Common potential of shorted films: bracket, uniqueness and polarity

Conventions and premises

Film k has exposed area A_k > 0 and potential E against one fixed reference electrode in the slurry. Its net current density i_k(E) is positive when anodic, that is, when positive charge passes from film to slurry. The isolated corrosion potential E_k is defined by i_k(E_k) = 0.

The films are shorted, no external current flows, the state is steady, and ohmic drops in films and slurry are zero. All films therefore share one value of E. Each curve i_k(E) refers to the slurry and polishing state of the couple and is not altered by the coupling.

Problem 1. One film: from partial currents to a rising curve

A film has an anodic partial current density p exp(E/a) and a cathodic one of magnitude q exp(−E/b), with p, q, a, b > 0. Find its corrosion potential E₀, and show that its net current density rises strictly with E.

Solution. The net current density is

i(E) = p exp(E/a) − q exp(−E/b).

Setting it to zero gives exp(E₀/a + E₀/b) = q/p, hence

E₀ = [ab/(a + b)] ln(q/p).

At E₀ both partial currents have the same magnitude j = p exp(E₀/a) = q exp(−E₀/b), the corrosion current density. In terms of j,

i(E) = j {exp[(E − E₀)/a] − exp[−(E − E₀)/b]}.

The slope is

di/dE = (p/a) exp(E/a) + (q/b) exp(−E/b).

Both terms are positive, so i rises strictly. It is negative below E₀ and positive above it.

Problem 2. Any number of films: existence, bracket and uniqueness

Let every i_k be continuous and strictly increasing on an interval that contains all the isolated corrosion potentials. Show that the shorted set has exactly one common potential E* in that interval, and locate it.

Solution. With no external current and no charge building up, the net currents add to zero:

F(E) = Σ A_k i_k(E) = 0.

Let E_min and E_max be the lowest and highest of the E_k.

If they coincide, every term vanishes at that potential, and F = 0 there.

If they differ, look at the two ends:
• At E_min no film has a positive net current, and the film with E_max has a negative one. Hence F(E_min) < 0.
• At E_max no film has a negative net current, and the film with E_min has a positive one. Hence F(E_max) > 0.

F is continuous, so by the intermediate value theorem it vanishes at some E* with

E_min < E* < E_max.

F is a sum of strictly increasing functions with positive weights, so it is strictly increasing and cannot vanish twice. This proves uniqueness in both cases.

Problem 3. Which film is the net anode?

(a) Two films have E₁ < E₂. Find the signs of their net currents at E*.
(b) What happens to E* when the area ratio r = A₂/A₁ grows?
(c) With three films, is the role of the middle one also independent of area?

Solution. (a) Problem 2 gives E₁ < E* < E₂. Film 1 sits above its own corrosion potential, so i₁(E*) > 0 and it is the net anode. Film 2 sits below its own, so i₂(E*) < 0 and it is the net cathode. The argument holds for every pair of positive areas.

(b) Divide the balance by A₁: i₁(E*) + r i₂(E*) = 0. Raise r to r′ and keep the old E* for a moment. The left side becomes (r′ − r) i₂(E*), which is negative. Since the left side increases with E, the new common potential is higher. E* moves towards the corrosion potential of the film whose share of the area grows.

(c) No. Take i_k = g(u − u_k), with g > 0, a scaled potential u and u_k = 0, 1, 3. Equal areas give u* = (0 + 1 + 3)/3 = 4/3, which is above 1, so the middle film is a net anode. Tripling the area of the first film gives u* = (0 + 1 + 3)/5 = 4/5, which is below 1, so the middle film is now a net cathode. By the bracket, the lowest film remains a net anode and the highest a net cathode.

Problem 4. What does strict monotonicity secure?

Two films of equal area have the scaled net currents

f₁(u) = u(u² − 6u + 10) and f₂(u) = u − 6.

Find the common potentials. Which conclusions of Problems 2 and 3(a) survive?

Solution. Since u² − 6u + 10 = (u − 3)² + 1 > 0, film 1 has the single corrosion potential u = 0. Film 2 has u = 6. The curve of film 1 is not monotonic: its slope 3u² − 12u + 10 equals −2 at u = 2. The balance is

f₁ + f₂ = u³ − 6u² + 11u − 6 = (u − 1)(u − 2)(u − 3) = 0.

There are three common potentials, 1, 2 and 3, so uniqueness is lost. All three lie between 0 and 6, and at each of them film 1 is the net anode. The bracket and the polarity survive because they use the sign of each net current, negative below its corrosion potential and positive above. Uniqueness uses the strict rise.

A rise that merely never reverses is not enough. If one film has a plateau at +1 and another of equal area a plateau at −1 over the same potential interval, every potential in that interval balances the currents.

Problem 5. A closed form for two films

Two films follow the law of Problem 1 with the same a and b, corrosion current densities j₁ and j₂, and D = E₂ − E₁ > 0. Find the shift x = E* − E₁.

Solution. Define ρ = A₂ j₂/(A₁ j₁). Dividing the current balance by A₁ j₁ gives

exp(x/a) − exp(−x/b) + ρ {exp[(x − D)/a] − exp[−(x − D)/b]} = 0.

Collect the terms with exp(x/a) on one side and those with exp(−x/b) on the other:

exp(x/a) [1 + ρ exp(−D/a)] = exp(−x/b) [1 + ρ exp(D/b)].

Taking logarithms,

x = [ab/(a + b)] ln{[1 + ρ exp(D/b)] / [1 + ρ exp(−D/a)]}.

For ρ → 0 the shift tends to 0. For ρ → ∞ it tends to [ab/(a + b)](D/b + D/a) = D. The two limits are the ends of the bracket.

Problem 6. Tungsten and titanium nitride in acidic peroxide

Consider a model couple of a tungsten film and a titanium nitride film in one acidic peroxide slurry. In the model, the anodic partial current oxidises the film and the cathodic one reduces peroxide. All the following parameters are assumed:
• corrosion potentials: 0.30 V for W and 0.42 V for TiN, against the same reference;
• corrosion current densities: 0.2 A/m² for W and 0.02 A/m² for TiN;
• slopes for both films: a = 50 mV and b = 60 mV.

Polishing uncovers TiN, and the exposed area ratio r = A(TiN)/A(W) passes through 0.1, 1 and 10.

(a) Which film is the net anode?
(b) Find the common potential and the net current density on W at each ratio.
(c) Bound the net current density on W for every area ratio.
(d) How does coupling change the oxidation of each film?

Solution. (a) Both curves are continuous and strictly increasing by Problem 1. W has the lower assumed corrosion potential, so by Problem 3(a) it is the net anode at every area ratio. If a change of slurry put the corrosion potential of TiN below that of W, the same theorem would make TiN the net anode.

(b) Take W as film 1 and TiN as film 2. Then D = 120 mV and ρ = r j(TiN)/j(W). Problem 5 gives E*, and the law of Problem 1 gives the net current density on W:

r = 0.1: E* = 0.302 V, i(W) = 0.0141 A/m²
r = 1: E* = 0.315 V, i(W) = 0.113 A/m²
r = 10: E* = 0.356 V, i(W) = 0.529 A/m²

All three potentials lie inside the bracket and rise with the TiN share, as Problem 3(b) requires.

The common potential E* is compared with the isolated corrosion potentials of W, 0.30 V, and TiN, 0.42 V, as the area ratio r varies. The corrosion current densities are held at 0.2 A/m² for W and 0.02 A/m² for TiN, and the slopes at a = 50 mV and b = 60 mV. E* stays between the two isolated values, close to that of W at small r and close to that of TiN at large r.

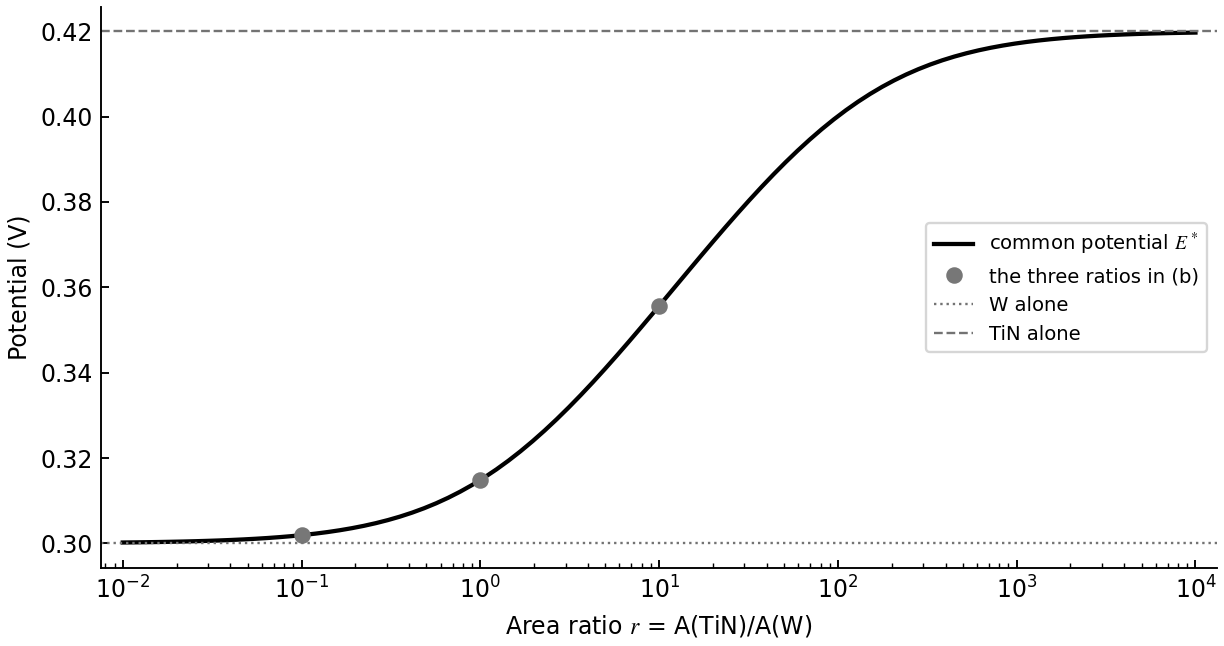

(c) Since E* lies below the corrosion potential of TiN and i(W) rises with E,

i(W) < j(W) [exp(D/a) − exp(−D/b)] = 2.18 A/m².

This bound needs the curve of W and the corrosion potential of TiN, but neither the areas nor the corrosion current density of TiN.

(d) Oxidation follows the anodic partial current. Relative to the isolated film, it changes by the factor exp(x/a) on W and exp[(x − D)/a] on TiN. At r = 10 these factors are 3.04 and 0.276. Coupling speeds up the oxidation of W and slows that of TiN. The TiN factor is still positive, so a net cathode continues to oxidise.

For this model couple, the order of the two isolated corrosion potentials fixes the polarity, and the area ratio sets where E* lies between them and how large the net current density on W becomes.